\section*{Quench time of a melted layer cooled through resistive interfaces}

\subsection*{Result}

A melted layer of thickness $d$ fills $-d/2<z<d/2$. It has thermal conductivity $k$, heat capacity per volume $c$ and diffusivity $D=k/c$. Each face is joined to a heat sink at temperature $T_0$ through a thermal resistance $R_b$, counted for unit area. After the heating pulse ends, the excess temperature decays at long times as $e^{-t/\tau}$, with
\begin{equation}
\tau=\frac{d^2}{4Dx_1^2},\qquad x_1\tan x_1=\beta,\qquad \beta=\frac{d}{2kR_b},\qquad 0<x_1<\frac{\pi}{2}.
\end{equation}
The decay time obeys the two-sided bound
\begin{equation}
\frac{c\,d\,R_b}{2}+\frac{d^2}{12D}<\tau<\frac{c\,d\,R_b}{2}+\frac{d^2}{\pi^2D}.
\end{equation}
Its limits are $\tau\to d^2/(\pi^2D)$ for perfect contacts, $R_b\to0$, and $\tau/(c\,d\,R_b/2)\to1$ for a boundary-limited layer, $\beta\to0$.

Let the layer start at the uniform temperature $T_i>T_0$, and let $T_x$ be a target temperature with $T_0<T_x<T_i$. The midplane reaches $T_x$ before the time
\begin{equation}
t_q=\tau\ln\!\left(A_1\,\frac{T_i-T_0}{T_x-T_0}\right),\qquad
A_1=\frac{2\sin x_1}{x_1+\sin x_1\cos x_1}.
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item Heat flows along $z$ and obeys Fourier's law, with $k$ and $c$ constant and equal in melt and glass.
\item The layer cools into the glass without crystallising. No latent heat is released, and no heat is generated after $t=0$.
\item Each barrier, with its interfaces, acts as one resistance $0<R_b<\infty$ and stores no heat. The sink behind it stays at $T_0$.
\item At $t=0$ the layer has the uniform temperature $T_i$.
\end{enumerate}

\subsection*{Proof}

\textbf{Scaled problem.} Put $s=2z/d$ and $\theta=(T-T_0)/(T_i-T_0)$. Energy conservation with Fourier's law gives $c\,\partial_tT=k\,\partial_z^2T$, hence
\begin{equation}
\frac{\partial\theta}{\partial t}=\frac{4D}{d^2}\frac{\partial^2\theta}{\partial s^2},\qquad -1<s<1.
\end{equation}
At the upper face the outward heat flux is $-k\,\partial_zT$, and it equals $(T-T_0)/R_b$. At the lower face the outward flux is $+k\,\partial_zT$. Since $\partial_z=(2/d)\,\partial_s$, the two conditions become
\begin{equation}
\frac{\partial\theta}{\partial s}=\mp\beta\,\theta\quad\text{at } s=\pm1.
\end{equation}

\textbf{Every mode decays.} A product $\phi(s)\,e^{-4D\lambda t/d^2}$ solves the heat equation if $\phi''=-\lambda\phi$. Multiply this by $\phi$, integrate by parts and insert the face conditions:
\begin{equation}
\lambda\int_{-1}^{1}\phi^2\,ds=\int_{-1}^{1}\phi'^2\,ds+\beta\left[\phi(1)^2+\phi(-1)^2\right].
\end{equation}
The right side is positive, because it could vanish only for a constant $\phi$ that is zero at the faces. So $\lambda=x^2$ with $x>0$, and each mode is a cosine or a sine.

\textbf{Even modes.} For $\phi=\cos(xs)$ both face conditions read $x\sin x=\beta\cos x$. A point with $\cos x=0$ does not satisfy this, so division by $\cos x$ is allowed and
\begin{equation}
x\tan x=\beta.
\end{equation}
As $\beta>0$, the tangent must be positive. On each interval $(n-1)\pi<x<(n-1)\pi+\pi/2$, $n=1,2,\dots$, the function $x\tan x$ rises continuously from $0$ to $\infty$. Each interval therefore holds one root $x_n$, and $x_1$ is the smallest.

\textbf{Odd modes.} For $\phi=\sin(xs)$ the face conditions read $x\cos x=-\beta\sin x$. For $0<x\le\pi/2$ the left side is nonnegative and the right side negative, so every odd root exceeds $\pi/2$, and hence $x_1$. The slowest of all modes is thus $\cos(x_1s)$. Its decay rate is $4Dx_1^2/d^2=1/\tau$, as stated.

\textbf{Amplitudes.} The face conditions define a regular Sturm--Liouville problem, whose modes are orthogonal and complete. The uniform start $\theta=1$ is even and excites the cosines:
\begin{equation}
\theta(s,t)=\sum_{n=1}^{\infty}A_n\cos(x_ns)\,e^{-4Dx_n^2t/d^2},
\end{equation}
\begin{equation}
A_n=\frac{\int_{-1}^{1}\cos(x_ns)\,ds}{\int_{-1}^{1}\cos^2(x_ns)\,ds}
=\frac{2\sin x_n/x_n}{1+\sin x_n\cos x_n/x_n}
=\frac{2\sin x_n}{x_n+\sin x_n\cos x_n}.
\end{equation}
Here $A_1>0$. The other exponentials fall faster, so $\theta\,e^{t/\tau}\to A_1\cos(x_1s)$ at long times.

\textbf{Bound on the quench time.} From $\tan x_n=\beta/x_n$ follow $|\sin x_n|=\beta/\sqrt{\beta^2+x_n^2}$ and $\sin x_n\cos x_n=\beta x_n/(\beta^2+x_n^2)$. Therefore
\begin{equation}
|A_n|=\frac{2\beta\sqrt{\beta^2+x_n^2}}{x_n\,(\beta^2+x_n^2+\beta)}.
\end{equation}
This falls as $x_n$ grows, because $\sqrt{\beta^2+x^2}/x=\sqrt{1+\beta^2/x^2}$ falls and the remaining denominator rises. The sign of $A_n$ is that of $\sin x_n$, which is $(-1)^{n-1}$. At $s=0$ and $t>0$ the series thus alternates, with magnitudes that decrease to zero. The terms from $n=2$ onward begin with a negative one and have a negative sum, so
\begin{equation}
\theta(0,t)<A_1e^{-t/\tau}.
\end{equation}
As $t\to0$ the left side tends to $1$, which shows $A_1\ge1$ and hence $t_q>0$. At $t=t_q$ the right side equals $(T_x-T_0)/(T_i-T_0)$, so the midplane is then already below $T_x$. By continuity it passed $T_x$ earlier.

\textbf{Bounds on the decay time.} The root condition gives $1/\beta=\cot x_1/x_1$. Split $1/x_1^2$ accordingly:
\begin{equation}
\frac{1}{x_1^2}=\frac1\beta+g(x_1),\qquad g(x)=\frac{1-x\cot x}{x^2}.
\end{equation}
The partial-fraction expansion of the cotangent turns $g$ into
\begin{equation}
g(x)=\sum_{n=1}^{\infty}\frac{2}{n^2\pi^2-x^2}.
\end{equation}
Each term rises with $x$ on $0<x<\pi/2$. At the lower end $g\to(2/\pi^2)\sum_n n^{-2}=1/3$, and at the upper end $g=4/\pi^2$ because $\cot(\pi/2)=0$. Hence $1/3<g(x_1)<4/\pi^2$. Multiplication by $d^2/(4D)$, with
\begin{equation}
\frac{d^2}{4D}\,\frac1\beta=\frac{d^2}{4D}\,\frac{2kR_b}{d}=\frac{c\,d\,R_b}{2},
\end{equation}
gives the two-sided bound.

\textbf{Limits.} For $R_b\to0$, $\beta\to\infty$ and $x_1\to\pi/2$, so $\tau\to d^2/(\pi^2D)$. Division of the two-sided bound by $c\,d\,R_b/2$ gives
\begin{equation}
1+\frac{\beta}{3}<\frac{\tau}{c\,d\,R_b/2}<1+\frac{4\beta}{\pi^2},
\end{equation}
and both sides tend to $1$ for $\beta\to0$. \hfill$\square$

\subsection*{Numerical illustration}

Take a model of an Sb layer, 10 nm thick, between SiO$_2$ barriers. Its thermal parameters are assumed: $k$ = 5 W/(m K), $c$ = 1.5 J/(cm$^3$ K) and $R_b$ = 1.0 × 10⁻⁸ m$^2$ K/W. The sink is at 300 K and the start at 1000 K. The target temperature $T_x$ = 500 K is also assumed. The results belong to this model.

The parameter $\beta$ is 0.100, and the root of $x\tan x=\beta$ is $x_1$ = 0.3111. The decay time follows as
\[
\tau=\frac{d^2}{4Dx_1^2}=\text{77.5 ps}.
\]
The bounds place it between 77.50 ps and 78.04 ps. The boundary term $c\,d\,R_b/2$ is 75 ps, or 96.8 percent of $\tau$, so the barriers set most of the decay time in this model.

The full decay time $\tau$ is compared with its boundary limit $c\,d\,R_b/2$ and its diffusion limit $d^2/(\pi^2D)$ in the figure, as the thickness $d$ varies at fixed $k$ = 5 W/(m K), $c$ = 1.5 J/(cm$^3$ K) and $R_b$ = 1.0 × 10⁻⁸ m$^2$ K/W. The two limits are equal at $d=\pi^2kR_b/2$ = 247 nm. The full $\tau$ lies above both and approaches the boundary limit for thin layers and the diffusion limit for thick ones.

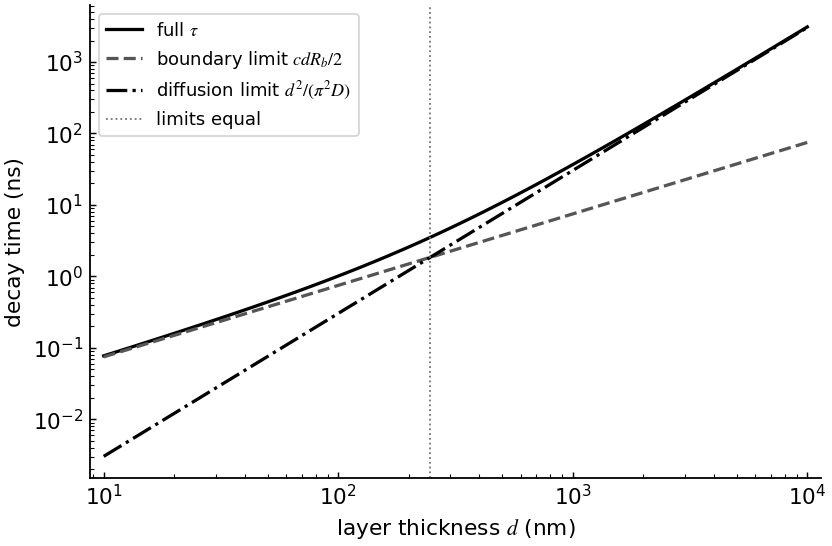

With $A_1$ = 1.016 the quench-time bound is $t_q$ = 98.3 ps. The midplane falls from 1000 K to 500 K within this time, at a mean cooling rate above $(T_i-T_x)/t_q$ = 5.08 K/ps.